# When can you count ions with a magnet?

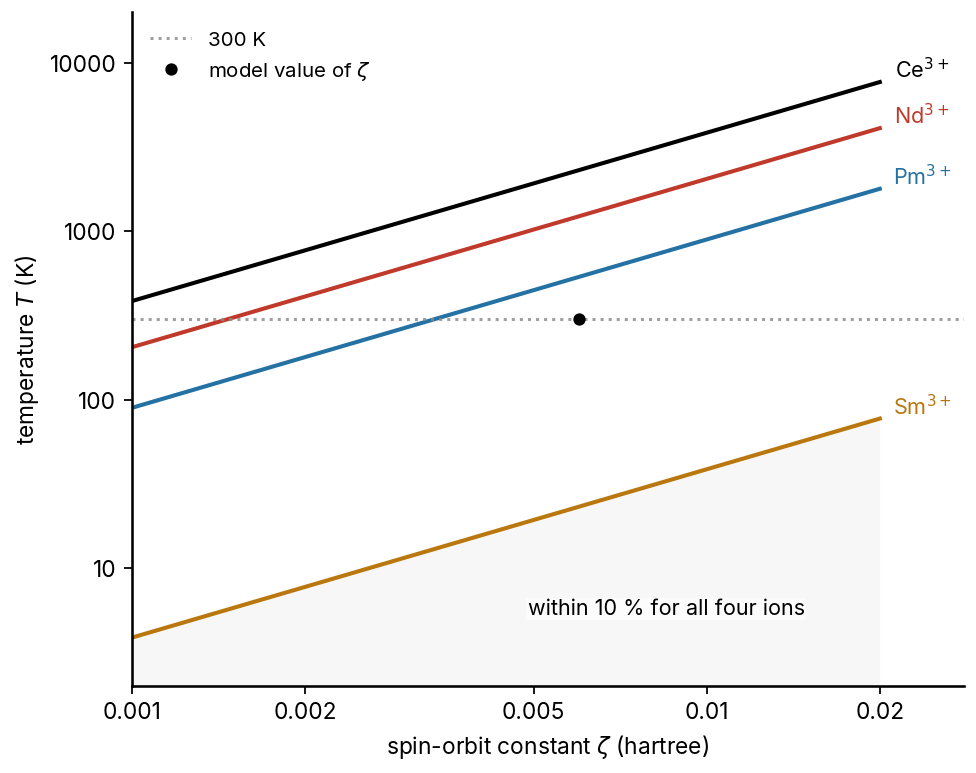

A magnetic susceptibility measurement can tell you how many lanthanide ions a sample holds. Each ion contributes $\chi=\mu_{\rm eff}^2/(3kT)$, so you divide the measured total by the contribution of one ion. The effective moment $\mu_{\rm eff}$ usually comes from a textbook formula that considers only the ion's lowest level, with total angular momentum $J$.

The count depends on the square of that moment. If the true moment is 10 % above the formula's value, the count comes out too high by a factor $1.1^2=1.21$. Each coloured or black line in the chart marks the temperature at which an ion reaches this 10 % error. Below its line, the formula is safe to that tolerance.

The lines come from a free-ion model that includes all $J$ levels of the lowest term, the family of levels sharing one total spin $S$ and one orbital angular momentum $L$. It leaves out mixing with other terms and the crystal field of a real compound, so use the chart to learn the scaling, not to certify a particular salt.

## One ratio sets the limit

Follow the orange line from the left edge to $\zeta=0.01$ hartree. The spin-orbit constant $\zeta$ grows tenfold, and so does the temperature. The other three lines run parallel to it. In this model, every gap between $J$ levels is proportional to $\zeta$, so temperature matters only through the ratio $kT/\zeta$. Each ion has its own critical value of that ratio, which sets the height of its line.

Now find the black dot, which marks room temperature and a round model value, $\zeta=0.006$ hartree. Only one line passes beneath it: that of Sm³⁺. Its first excited level lies $\Delta=0.0042$ hartree above the ground level, equivalent to about 1330 K. How cold must the ion be before the formula can be trusted?

Thermal occupation of the excited level is only part of the story. The magnetic field also mixes some of that level into the ground level, even when no ion is thermally excited. For Sm³⁺, second-order perturbation theory gives this mixing a contribution of $8.6\,kT/\Delta$ to $\mu_{\rm eff}^2$, in squared Bohr magnetons. The ground level alone supplies just 0.71, because its spin and orbital contributions nearly cancel. The tolerance is therefore used up when

$$8.6\,\frac{kT}{\Delta}=0.21\times0.71\approx0.15,$$

or when $\Delta\approx57\,kT$. That puts the limit near $1330/57\approx23$ K. Drop straight down from the dot to the orange line to check it.

At that temperature the Boltzmann factor is about $e^{-57}$, so the excited level is empty for every practical purpose. Yet it still shifts the moment by 10 %. A gap much larger than $kT$ guarantees an empty level, but it doesn't guarantee a negligible magnetic contribution. What counts is the size of the mixing term compared with the moment already there.

## Use the scaling yourself

For Ce³⁺, the fixed ratio lets you go beyond the drawn range. This ion has a single 4f electron, which forms only one term, so there is no other 4f term to mix in and upset the scaling. At the left-hand edge, where $\zeta=0.001$ hartree, the black line stands at about 390 K. To bring the Ce³⁺ limit down to 300 K, $\zeta$ would have to be about

$$0.001\times\frac{300}{390}\approx0.00077\ \text{hartree},$$

just off the left of the chart.

Now try Pm³⁺ in a furnace at 900 K. In this model, what is the smallest $\zeta$ that keeps the ground-level formula within 10 %?

1. Find where the blue line crosses the dotted 300 K line, and read $\zeta$ there.
2. Multiply that value by three, since the temperature has tripled.
3. Check your answer by finding the blue line's height at the new $\zeta$.

The same three steps work for the red and black lines. For Ce³⁺, whose crossing lies outside the chart, start from the value of $\zeta$ just calculated.